# Solution key: a saddle near a pole, and the shadow boundary of a tungsten knife edge

**Problem.** For $L>0$ and $\operatorname{Im} b>0$ let

$$F(L,b)=\int_{-\infty}^{\infty}\frac{e^{-Lt^2}g(t)}{t-b}\,dt ,\qquad w(\zeta)=e^{-\zeta^2}\operatorname{erfc}(-i\zeta).$$

For $\operatorname{Im} b\le 0$, $F$ denotes the analytic continuation in $b$ from the upper half-plane. The function $g$ is analytic in $|t|<\rho$, with $|b|\le\rho/2$, and on the real line $|g(t)|\le Me^{Ct^2}$ with fixed $M,C$.

(a) Find the dimensionless groups. (b) Derive an expansion for large $L$ that is uniform in $b$. (c) Extract its limits and the crossover. (d) Apply it to a knife edge in an X-ray beam. (e) Treat a graded edge. (f) Give numbers.

## (a) Dimensionless groups

Put $t=\tau/\sqrt L$. For $g=1$ the integral becomes $\int e^{-\tau^2}d\tau/(\tau-\zeta)$ with

$$\zeta=\sqrt L\,b .$$

Thus $L$ and $b$ enter through one group, and $|\zeta|^2=L|b|^2$ is the numerical distance between pole and saddle. If $g$ varies on a scale $T$, a second group $\sqrt L\,T$ appears. The expansion below takes $\sqrt L\,T$ large and leaves $\zeta$ free.

## (b) Uniform expansion

**Pole part.** For $\operatorname{Im}b>0$,

$$\frac1{t-b}=i\int_0^\infty e^{-is(t-b)}ds .$$

Insert this with $g=1$, do the Gaussian integral over $t$, and set $s=2\sqrt L\,r$:

$$\int_{-\infty}^{\infty}\frac{e^{-Lt^2}}{t-b}dt=2i\sqrt\pi\int_0^\infty e^{-r^2+2i\zeta r}dr=i\pi\,w(\zeta).$$

The last step completes the square. It also gives the representation

$$w(\zeta)=\frac{2}{\sqrt\pi}\int_0^\infty e^{-r^2+2i\zeta r}dr. \tag{1}$$

**Regular part.** Write $g(t)=g(b)+(t-b)h(t)$. The function $h$ is analytic in $|t|<\rho$, since its singularity at $t=b$ is removable. With $g(t)=g_0+g_1t+g_2t^2+\dots$, comparing powers of $t$ gives

$$h(0)=\frac{g(b)-g_0}{b},\qquad h_2=\frac{g(b)-g_0-g_1b-g_2b^2}{b^3},$$

where $h_2$ is the coefficient of $t^2$ in $h$. At $b=0$ both take their limits, $g_1$ and $g_3$. Laplace's method applied to $h$ yields

$$F= i\pi g(b)\,w(\sqrt L\,b)+\sqrt{\frac{\pi}{L}}\left[\frac{g(b)-g_0}{b}+\frac{h_2}{2L}\right]+O(L^{-5/2}). \tag{2}$$

The bounds on $h$ do not depend on $b$ in $|b|\le\rho/2$, so the remainder is uniform there. Both sides continue analytically, so (2) also holds for $\operatorname{Im}b\le0$.

## (c) Limits and crossover

**Small numerical distance.** Expanding (1) in $\zeta$ gives $w=1+2i\zeta/\sqrt\pi-\zeta^2+\dots$, hence

$$F=i\pi g_0-2\sqrt{\pi L}\,b\,g_0+\sqrt{\pi/L}\,g_1+O(L|b|^2+|b|+L^{-3/2}).$$

**Large numerical distance, pole above.** Let $\zeta$ grow in a closed sector inside the upper half-plane. Expanding $e^{-r^2}$ in (1), by Watson's lemma,

$$w(\zeta)\sim\frac{i}{\sqrt\pi\,\zeta}\left(1+\frac1{2\zeta^2}+\frac3{4\zeta^4}+\dots\right). \tag{3}$$

In (2) the terms with $g(b)$ cancel and leave the plain saddle expansion

$$F\sim-\sqrt{\frac\pi L}\,\frac1b\left[g_0+\frac1{2L}\left(\frac{g_0}{b^2}+\frac{g_1}{b}+g_2\right)\right].$$

**Large numerical distance, pole below.** From $\operatorname{erfc}(-y)=2-\operatorname{erfc}(y)$ follows $w(\zeta)=2e^{-\zeta^2}-w(-\zeta)$. The same saddle expansion then appears together with the residue term $2\pi i\,g(b)e^{-Lb^2}$.

On the line $b=\sigma e^{i\pi/4}$ with $\sigma$ real, $|e^{-Lb^2}|=1$. As $\sigma$ passes from positive to negative, saddle alone turns into saddle plus a residue of undiminished size.

**Crossover.** For $g=1$ the two leading magnitudes, $\pi$ and $\sqrt\pi/|\zeta|$, are equal at $|\zeta|=1/\sqrt\pi$, that is at $L|b|^2=1/\pi$. The transition zone is therefore the region where $L|b|^2$ is of order one.

## (d) Knife edge

**Premises.** A monochromatic plane wave $e^{ikz-i\omega t}$ of unit amplitude, $k=2\pi/\lambda$, meets a blade in the plane $z=0$. The tungsten is modelled as opaque; it covers $x<0$. The envelope $u$ obeys the paraxial equation $2ik\,\partial_zu+\partial_x^2u=0$ and equals the edge's transmission at $z=0$.

**Dimensional analysis.** The equation contains $k$ and $z$ through $z/k$, a squared length. For a sharp edge one group remains,

$$\xi=x\sqrt{\frac{k}{2z}}=\frac{x}{x_1},\qquad x_1=\sqrt{\frac{\lambda z}{\pi}} .$$

**Reduction to $F$.** The Fourier transform of the unit step gives

$$u=\frac1{2\pi i}\int\frac{dq}{q}\,e^{iqx-iq^2z/2k},$$

with the path passing below $q=0$. The saddle lies at $q_s=kx/z$. Set $q=q_s+e^{-i\pi/4}kt$. The exponent becomes $i\xi^2-Lt^2$, with

$$L=\frac{kz}2,\qquad b=-e^{i\pi/4}\frac xz,\qquad L|b|^2=\xi^2 .$$

In the shadow ($x<0$) the rotated path does not cross the pole, and $\operatorname{Im}b>0$. On the lit side it crosses the pole, which the continuation of $F$ takes into account. With $g=1$,

$$u=\tfrac12e^{i\xi^2}w(-e^{i\pi/4}\xi)=\tfrac12\operatorname{erfc}(-e^{-i\pi/4}\xi). \tag{4}$$

**Limits of the relative intensity $|u|^2$.** Part (c) with $\zeta^2=i\xi^2$ gives:

- Deep shadow, $\xi\to-\infty$: $\;|u|^2\sim\dfrac1{4\pi\xi^2}\left(1-\dfrac5{4\xi^4}\right)$.
- Boundary, $\xi\to0$: $\;|u|^2=\dfrac14+\dfrac{\xi}{\sqrt{2\pi}}+\dfrac{\xi^2}{\pi}+O(\xi^3)$.
- Lit side, $\xi\to+\infty$: $\;|u|^2=1-\dfrac{\cos(\xi^2+\pi/4)}{\sqrt\pi\,\xi}+\dfrac1{4\pi\xi^2}+O(\xi^{-3})$.

The factor $-5/4$ collects the square of the second term in (3) and twice the third: $\frac14-\frac32$.

**Each parameter in turn, at fixed $x<0$.** For small $z$ or small $\lambda$, $|u|^2\sim\lambda z/(4\pi^2x^2)$. For large $z$ or large $\lambda$, within the paraxial premise, $|u|^2\to\frac14+x/\sqrt{2\lambda z}$. The regimes change near $z=\pi x^2/\lambda$ or $\lambda=\pi x^2/z$, where $|\xi|=1$. At fixed $z$ and $\lambda$, equating the leading shadow intensity to $\frac14$ puts the crossover at

$$|x|=x_c=\frac{x_1}{\sqrt\pi}=\frac{\sqrt{\lambda z}}\pi .$$

## (e) Graded edge

Let the amplitude transmission for $x>0$ be $1-e^{-x/a}$, with an assumed grading length $a$. Its transform multiplies the step's by $g=1/(1+iqa)$. The new group is $\alpha=a/x_1$, and $aq_s=2\alpha\xi$. At the pole $q=0$, $g=1$; at the saddle, $g_0=1/(1+2i\alpha\xi)$.

**Small $a$.** For $\alpha\ll1$ and $|aq_s|\le\frac12$ the second term of (2) gives

$$u=\tfrac12\operatorname{erfc}(-e^{-i\pi/4}\xi)-\frac{\alpha\,e^{i\xi^2-i\pi/4}}{\sqrt\pi\,(1+2i\alpha\xi)}+\dots \tag{5}$$

For $|\alpha\xi|\ll1$ the correction equals $-a\,\partial_xu$ of the sharp edge: grading shifts the pattern by $a$ towards the lit side.

**Far shadow.** For $\xi\to-\infty$ and $\alpha\ll1$, the plain saddle term gives

$$|u|^2\sim\frac1{4\pi\xi^2}\,\frac1{1+4\alpha^2\xi^2}.$$

The decay steepens from $|x|^{-2}$ to $|x|^{-4}$ around a second crossover,

$$|x|=x_2=\frac{z}{ka}=\frac{\lambda z}{2\pi a}.$$

**Large $a$, at $x=0$.** The Fresnel integral of the missing amplitude $e^{-x/a}$, with its path rotated by $\pi/4$, has the form (1). Hence

$$u(0)=\tfrac12\left[1-w\!\left(\frac{ie^{i\pi/4}}{2\alpha}\right)\right].$$

The two expansions of $w$ yield

$$u(0)=\frac12-\frac{\alpha e^{-i\pi/4}}{\sqrt\pi}+\dots\ (\alpha\ll1),\qquad u(0)=\frac{e^{i\pi/4}}{2\sqrt\pi\,\alpha}-\frac{i}{8\alpha^2}+\dots\ (\alpha\gg1).$$

The leading magnitudes meet at $\alpha=1/\sqrt\pi$, that is at $a=x_c$.

## (f) Numbers

Take $\lambda=$ 0.1 nm and $z=$ 1 m. Then $x_1=$ 5.64 µm and $x_c=$ 3.18 µm. The table compares (4) with the limits of part (d); for the middle shadow point the leading shadow term is used.

| $x$ (µm) | $\xi$ | intensity from (4) | limit used | its value |
|---|---|---|---|---|
| −20 | −3.54 | 0.00629 | deep shadow | 0.00628 |
| −5 | −0.886 | 0.0657 | deep shadow, leading | 0.101 |
| −0.5 | −0.0886 | 0.217 | boundary | 0.217 |
| +20 | 3.54 | 0.890 | lit side | 0.894 |

At $x=-$5 µm the boundary expansion gives 0.146. There both limits exceed the uniform value by more than a tenth, so this point lies in the transition zone.

$|x|$, the distance into the shadow of the sharp edge, is varied at fixed $\lambda=$ 0.1 nm and $z=$ 1 m, and the relative intensity from (4) is plotted with the leading deep-shadow term and the boundary value $\frac14$. The two limits cross at $x_c=$ 3.18 µm, where each gives $\frac14$ but the uniform intensity is only 0.104. The uniform curve stays below both limits and passes smoothly from near the boundary value to the $|x|^{-2}$ decay.

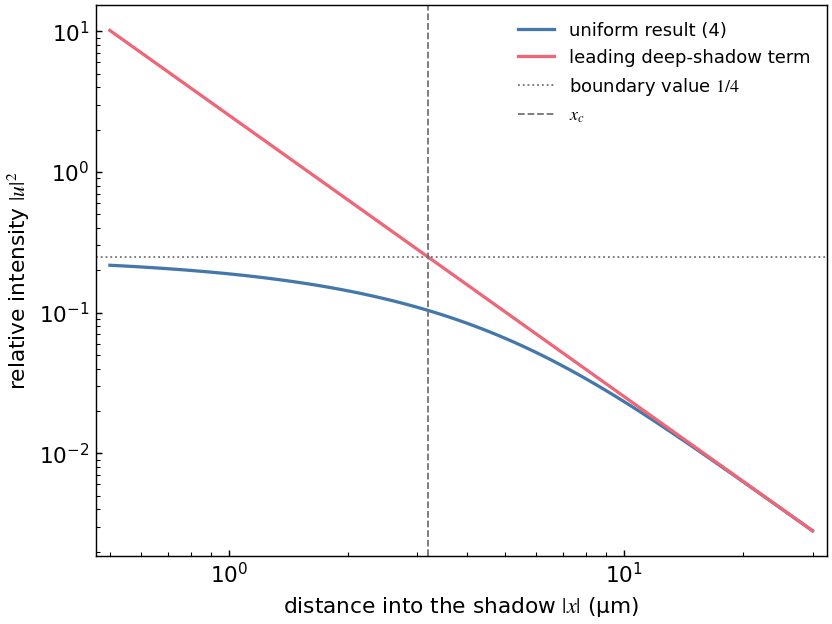

At $x=-$20 µm, $|\xi|=1$ would be reached by raising the distance to 12.6 m at fixed wavelength, or the wavelength to 1.26 nm at fixed distance.

**Grading.** For an assumed $a=$ 0.1 µm, $\alpha=$ 0.0177. To first order in $\alpha$ the intensity at $x=0$ is $\frac14-\alpha/\sqrt{2\pi}=$ 0.243. The second crossover lies at $x_2=$ 159 µm. These are results of the graded model.

**Thermal shift of the tungsten edge.** The sharp blade extends 10 mm from its clamp, expands freely, and warms uniformly by 10 K from 293 K. The compiled linear expansion coefficient is 4.5 ppm/K (Kaye and Laby Online), taken as constant over this interval. The edge advances into the beam by

$$\delta=\text{coefficient}\times\text{length}\times\text{temperature rise}=\;0.450\ \text{µm}.$$

A detector fixed at the original shadow boundary then sits at $\xi=-\delta/x_1$. By the linear term of the boundary expansion its relative intensity falls by $\delta/(\sqrt{2\pi}\,x_1)=$ 0.0318. At fixed $\delta$ this change scales as $(\lambda z)^{-1/2}$.